ELECTRON HEAT FLOW ACROSS A BONDED METAL PLANE

Student: Two metals meet at a flat bonded plane, and electrons carry heat across it. I want the conductance from the two bulk metals alone. Which premises make that possible?

Lecturer: Four premises do it. First, each metal is isotropic: at a given energy all electrons on one side have the same speed, and their directions are evenly spread. Second, scattering at the plane is elastic, so an electron keeps its energy. Third, scattering is diffuse: an electron leaving the plane has lost all memory of its direction and of its side of origin. Fourth, the heat we count is carried by electrons.

Student: And the symbols?

Lecturer: The sides are 1 and 2. Energy ε is measured from the electrochemical potential μ, which is the same on both sides until we apply a voltage in Problem 5. Dᵢ is the number of electron states per volume and energy, both spins included, and vᵢ is the electron speed. The electrons that approach the plane from side i have the Fermi occupation

fᵢ(ε) = 1/(exp(ε/(kB Tᵢ)) + 1),

where kB is Boltzmann's constant. So Tᵢ is the temperature of the incident electrons on side i. The conductance is G = q/(T₁ − T₂), with q the heat per area and time from side 1 to side 2.

PROBLEM 1. HOW MANY ELECTRONS ARRIVE?

Find the number of electrons that strike the plane from side i, per area, time and energy.

Solution.

Student: Half of the electrons move toward the plane. Why is the answer not Dᵢ vᵢ fᵢ/2?

Lecturer: Because the rate of arrival depends on the velocity component along the normal. Let θ be the angle between the velocity and the normal that points into the plane. Electrons at angle θ arrive at a rate proportional to vᵢ cos θ. The fraction of all directions between θ and θ + dθ is (1/2) sin θ dθ. Summing over the approaching half gives

(1/2) ∫ cos θ sin θ dθ from 0 to π/2 = 1/4.

Student: So one factor 1/2 counts the approaching half, and the other is the mean of cos θ within that half.

Lecturer: Yes. The arrival rate is

Φᵢ = Dᵢ vᵢ fᵢ/4.

The product D v will return in every step, so call it Jᵢ = Dᵢ vᵢ. Then Φᵢ = Jᵢ fᵢ/4.

PROBLEM 2. WHAT FRACTION CROSSES?

Let t₁₂ be the probability that an electron arriving from side 1 leaves into side 2, and t₂₁ the probability for the reverse passage. Find both at a given energy, and then the net crossing rate.

Solution.

Student: If the electron forgets where it came from, I would give each side probability 1/2.

Lecturer: Forgetting gives a weaker statement. The probability of leaving into side 2 is the same for an electron from side 1 and for one from side 2. The first probability is t₁₂. The second is the probability of reflection back into side 2, which is 1 − t₂₁. Therefore

t₁₂ + t₂₁ = 1.

That is one equation for two unknowns.

Student: Where does the second equation come from?

Lecturer: From equilibrium. Put both sides at the same temperature, so that f₁ = f₂ = f. Detailed balance requires equal crossing rates in the two directions at each energy:

J₁ f t₁₂/4 = J₂ f t₂₁/4, hence J₁ t₁₂ = J₂ t₂₁.

Combining this with t₁₂ + t₂₁ = 1 gives

t₁₂ = J₂/(J₁ + J₂), t₂₁ = J₁/(J₁ + J₂).

Your value 1/2 follows when J₁ = J₂.

Student: You fixed these probabilities in equilibrium. Why may I use them when T₁ and T₂ differ?

Lecturer: They are properties of elastic scattering at a given energy, and they contain the band quantities J₁ and J₂ but no occupation. We take the bands and the plane to be unchanged by the temperature difference. Then the net crossing rate from 1 to 2, per area, time and energy, is

(J₁ t₁₂ f₁ − J₂ t₂₁ f₂)/4 = (W/4)(f₁ − f₂), with W = J₁ J₂/(J₁ + J₂).

Student: Electrons obey the Pauli principle. Should I not multiply each crossing by the chance that the final state is empty?

Lecturer: Try it with the factors 1 − f₂ and 1 − f₁. The two crossings share the prefactor W/4, and

f₁(1 − f₂) − f₂(1 − f₁) = f₁ − f₂.

The products f₁f₂ cancel, so these factors leave the net rate as it was.

PROBLEM 3. HOW MUCH HEAT DOES THE NET FLOW CARRY?

Assume that J₁ and J₂ are constant over the energies at which f₁ and f₂ differ, so that the energy integrals may run from −∞ to ∞. Find the net particle flow and the heat flow.

Solution.

Student: Hot electrons come from side 1. Surely more electrons cross from the hot side than from the cold side?

Lecturer: Above μ that is so. Below μ the occupation f is lower on the hot side, and the net crossing there runs the other way. To add the two parts, compare f with the step function Θ(−ε), which is 1 below μ and 0 above it. For ε > 0,

f(ε) − Θ(−ε) = 1/(exp(ε/(kB T)) + 1).

For ε < 0,

f(ε) − Θ(−ε) = −1/(exp(|ε|/(kB T)) + 1).

This difference is an odd function of ε, so its integral is zero. The step is the same for both temperatures and drops out of f₁ − f₂. Therefore

∫ (f₁ − f₂) dε = 0.

No net particle current flows, although μ is equal on both sides and the temperatures differ.

Student: Then what moves the heat?

Lecturer: Electrons with ε > 0 move from hot to cold, and an equal number with ε < 0 move from cold to hot. Both exchanges carry energy toward the cold side. The energy flow is the integral of ε times the net rate.

Student: An electron has energy μ + ε. Why do you leave out μ?

Lecturer: The term with μ is μ times the net particle flow, and we have just found that flow to be zero. So the energy flow and the heat flow agree:

q = (W/4) ∫ ε (f₁ − f₂) dε.

Multiplying the odd difference f − Θ by ε makes it even. With x = ε/(kB T), each temperature contributes

2 (kB T)² ∫ x/(eˣ + 1) dx from 0 to ∞.

Expand 1/(eˣ + 1) as e⁻ˣ − e⁻²ˣ + e⁻³ˣ − … for x > 0. Since ∫ x e⁻ⁿˣ dx from 0 to ∞ is 1/n², the integral is

1 − 1/4 + 1/9 − 1/16 + … = π²/12.

The contribution of each temperature is therefore π² kB² T²/6, and

q = (W/4) (π² kB²/6)(T₁² − T₂²).

Student: You never assumed a small temperature difference.

Lecturer: No. Constant J₁ and J₂ were enough.

PROBLEM 4. WHERE DOES THE HEAT CAPACITY ENTER?

Express the heat flow by the electronic heat capacity per volume, γᵢ T, and by the Fermi speed vᵢ. Then find G.

Solution.

Student: Why should a heat capacity, which belongs to the bulk, tell me anything about a plane?

Lecturer: Because it measures Dᵢ. Take Dᵢ constant over the same energies. The thermal energy per volume on side i at temperature T is

uᵢ(T) − uᵢ(0) = Dᵢ ∫ ε (f − Θ) dε = Dᵢ π² kB² T²/6.

The number of electrons stays fixed at fixed μ, since the integral of f − Θ is zero. The derivative with respect to T is thus the heat capacity at constant volume:

γᵢ T = π² kB² Dᵢ T/3, so γᵢ = π² kB² Dᵢ/3.

Student: Then Jᵢ = Dᵢ vᵢ = 3 γᵢ vᵢ/(π² kB²).

Lecturer: Put that into W. It has two factors J above and one below, so one factor 3/(π² kB²) remains:

W = [3/(π² kB²)] γ₁v₁γ₂v₂/(γ₁v₁ + γ₂v₂).

The heat flow becomes

q = (1/4) [γ₁v₁γ₂v₂/(γ₁v₁ + γ₂v₂)] (T₁² − T₂²)/2.

Now write (T₁² − T₂²)/2 = T (T₁ − T₂), where T = (T₁ + T₂)/2 is the mean temperature. With

Yᵢ = γᵢ T vᵢ,

division by T₁ − T₂ gives

G = Y₁ Y₂/(4 (Y₁ + Y₂)).

Student: There is one T in Y₁ and another in Y₂. Does G grow as T²?

Lecturer: The numerator has T², the denominator has T, and G is proportional to T. The reciprocal shows the structure:

1/G = 4/Y₁ + 4/Y₂.

The two sides act as resistances in series, and the side with the smaller Y contributes the larger part.

Student: Let me test the limits. If Y₂ grows without bound, G tends to Y₁/4.

Lecturer: Then t₁₂ tends to 1, and every electron arriving from side 1 crosses. Y₁/4 is the arrival rate of heat per kelvin from side 1. In general G = t₁₂ Y₁/4 = t₂₁ Y₂/4.

Student: Now the limit that bothers me. For two equal metals, G = Y/8. Why does a metal joined to itself resist heat at all?

Lecturer: There are two causes. The third premise places a diffuse scatterer at the plane, and it sends half of the electrons back. The second cause is the meaning of T₁ and T₂. They describe incident electrons, whereas a temperature defined by all electrons beside the plane includes those leaving it.

Student: Can you separate the two?

Lecturer: Let the diffuse plane fill all outgoing directions evenly. The outgoing flow into side 1 consists of reflected electrons from side 1 and transmitted ones from side 2:

J₁ (1 − t₁₂) f₁ + J₂ t₂₁ f₂ = J₁ f_c, with f_c = (J₁ f₁ + J₂ f₂)/(J₁ + J₂).

Exchanging the labels leaves f_c unchanged, so the outgoing occupation is f_c on both sides. Averaged over all directions, the occupation beside the plane is (f₁ + f_c)/2 on side 1 and (f₂ + f_c)/2 on side 2. Their difference is (f₁ − f₂)/2.

Student: So the jump is half as large.

Lecturer: In terms of energy, yes. Define local temperatures T_a and T_b by the thermal energy per volume, which is proportional to T². Then T_a² − T_b² = (T₁² − T₂²)/2. The same q now belongs to half the difference of squares, so the conductance for local temperatures is Y₁Y₂/(2(Y₁ + Y₂)), with Y taken at the mean of T_a and T_b. For equal metals this is Y/4, and the resistance that remains is due to the diffuse scatterer.

Student: And if I remove the scatterer from the equal metals?

Lecturer: Every electron crosses. The outgoing occupation is f₂ on side 1 and f₁ on side 2, and both averages are (f₁ + f₂)/2. The local jump vanishes. With incident temperatures you would still write G = Y/4. That is why a value of G needs its temperature convention beside it. We keep incident temperatures below.

PROBLEM 5. CAN AN ELECTRICAL RESISTANCE CHECK THE HEAT RESULT?

Set both temperatures to T and raise the electrochemical potential of side 1 by eV, where e is the elementary charge and V a positive voltage. Find the electrical conductance per area, S, and compare it with G.

Solution.

Student: The heat current weights electrons by ε, and the charge current does not. Why would the two be related?

Lecturer: They share the same crossing factor W/4. Assume that J₁ and J₂ are also constant over the energies opened by the voltage. The magnitude of the current density is

j = e (W/4) ∫ [f(ε − eV) − f(ε)] dε.

Shifting a Fermi function by eV adds the area eV under it, because it falls from 1 to 0. Hence

j = e² W V/4 and S = j/V = e² W/4.

From Problem 3, with T₁² − T₂² = 2T(T₁ − T₂), the thermal conductance is

G = (W/4) π² kB² T/3.

The factor W/4 cancels in the ratio:

G/(S T) = π² kB²/(3e²).

Student: That is the Wiedemann–Franz ratio, but for a plane.

Lecturer: Its value is 2.44 × 10⁻⁸ V²/K². The resistance of the plane times its area is 1/S, so

G = [π² kB²/(3e²)] T/(1/S).

Within our premises, an electrical resistance–area product gives G without separate knowledge of γ₁, γ₂, v₁ and v₂. Both conductances refer to the incident electrons.

PROBLEM 6. A MODEL SILVER–PALLADIUM CONTACT AT 77 K

Represent a silver–palladium contact by a two-metal model, with side 1 in the place of silver and side 2 in the place of palladium. The assumed heat-capacity coefficients are γ₁ = 60 J/(m³ K²) and γ₂ = 1000 J/(m³ K²). The assumed Fermi speeds are v₁ = 1.4 × 10⁶ m/s and v₂ = 3 × 10⁵ m/s. The mean temperature is 77 K, and a heat flux of 10⁸ W/m² passes through the bond. Find G, the temperature drop and the electrical resistance–area product.

Solution.

Student: Are these numbers data for silver and palladium?

Lecturer: They are parameters of the model, and every result below belongs to the model. Start with Y = γ T v:

Y₁ = 6.47 × 10⁹ W/(m² K)
Y₂ = 2.31 × 10¹⁰ W/(m² K)

Student: Side 2 has the slower electrons. I would have expected it to limit the flow.

Lecturer: The product decides. The larger γ₂ outweighs the smaller v₂, so Y₂ exceeds Y₁. Since J is proportional to Y, the crossing probabilities are

t₁₂ = Y₂/(Y₁ + Y₂) = 0.781
t₂₁ = Y₁/(Y₁ + Y₂) = 0.219

An electron from side 1 is more likely to cross than one from side 2. The conductance is

G = Y₁Y₂/(4(Y₁ + Y₂)) = 1.26 × 10⁹ W/(m² K),

and the thermal boundary resistance is 1/G = 7.92 × 10⁻¹⁰ m² K/W.

Student: Let me check it from side 1. The arriving heat per kelvin is Y₁/4 = 1.62 × 10⁹ W/(m² K), and the fraction t₁₂ crosses.

Lecturer: Their product is G again. The temperature drop between the incident electrons is

T₁ − T₂ = q/G = 0.0792 K.

If 77 K is instead the mean of the local temperatures from Problem 4, the conductance is 2G and the local drop is 0.0396 K.

Student: And the electrical side?

Lecturer: Problem 5 gives

1/S = [π² kB²/(3e²)] T/G = 1.49 × 10⁻¹⁵ Ω m².

Student: My last objection concerns the assumed numbers. If one of them is wrong, how wrong is G?

Lecturer: Differentiate the logarithm of G:

∂ ln G/∂ ln Y₁ = Y₂/(Y₁ + Y₂) = t₁₂, ∂ ln G/∂ ln Y₂ = t₂₁.

So a small relative change of γ₁ or v₁ passes into G with weight 0.781, and one of γ₂ or v₂ with weight 0.219. For a large change use the full formula. Doubling γ₁ multiplies G by 1.64, while doubling γ₂ multiplies it by 1.12.

Compared with the same change of γ₂, a change of γ₁ moves G further, upward or downward. The plot shows G relative to its value in the model when one coefficient is multiplied by a factor, while the other coefficient, both speeds and T = 77 K stay fixed. Above the factor 1 the curve for γ₂ soon flattens, because the resistance 4/Y₁ of side 1 remains.

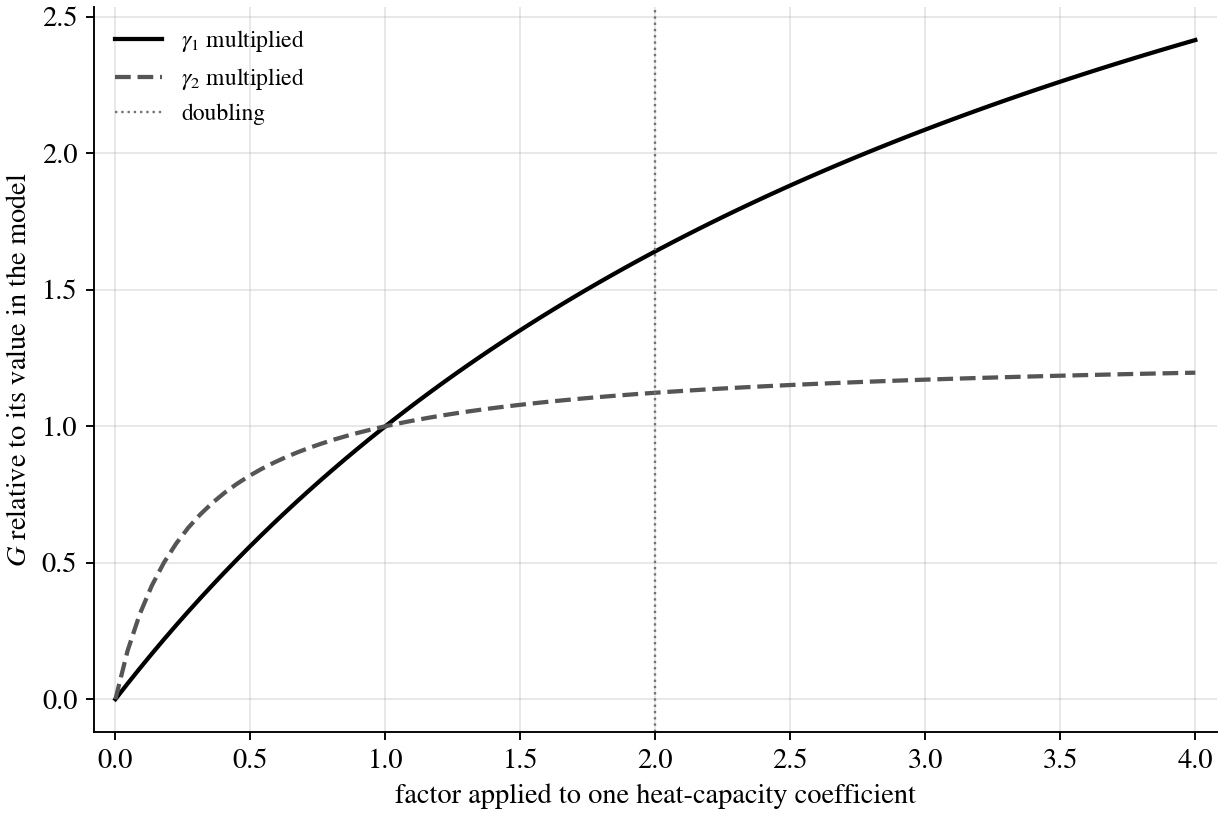

Student: Then I should first pin down the side with the smaller Y.

Lecturer: Yes, for equal relative uncertainties. In this model that is side 1, which supplies the fraction 0.781 of the boundary resistance.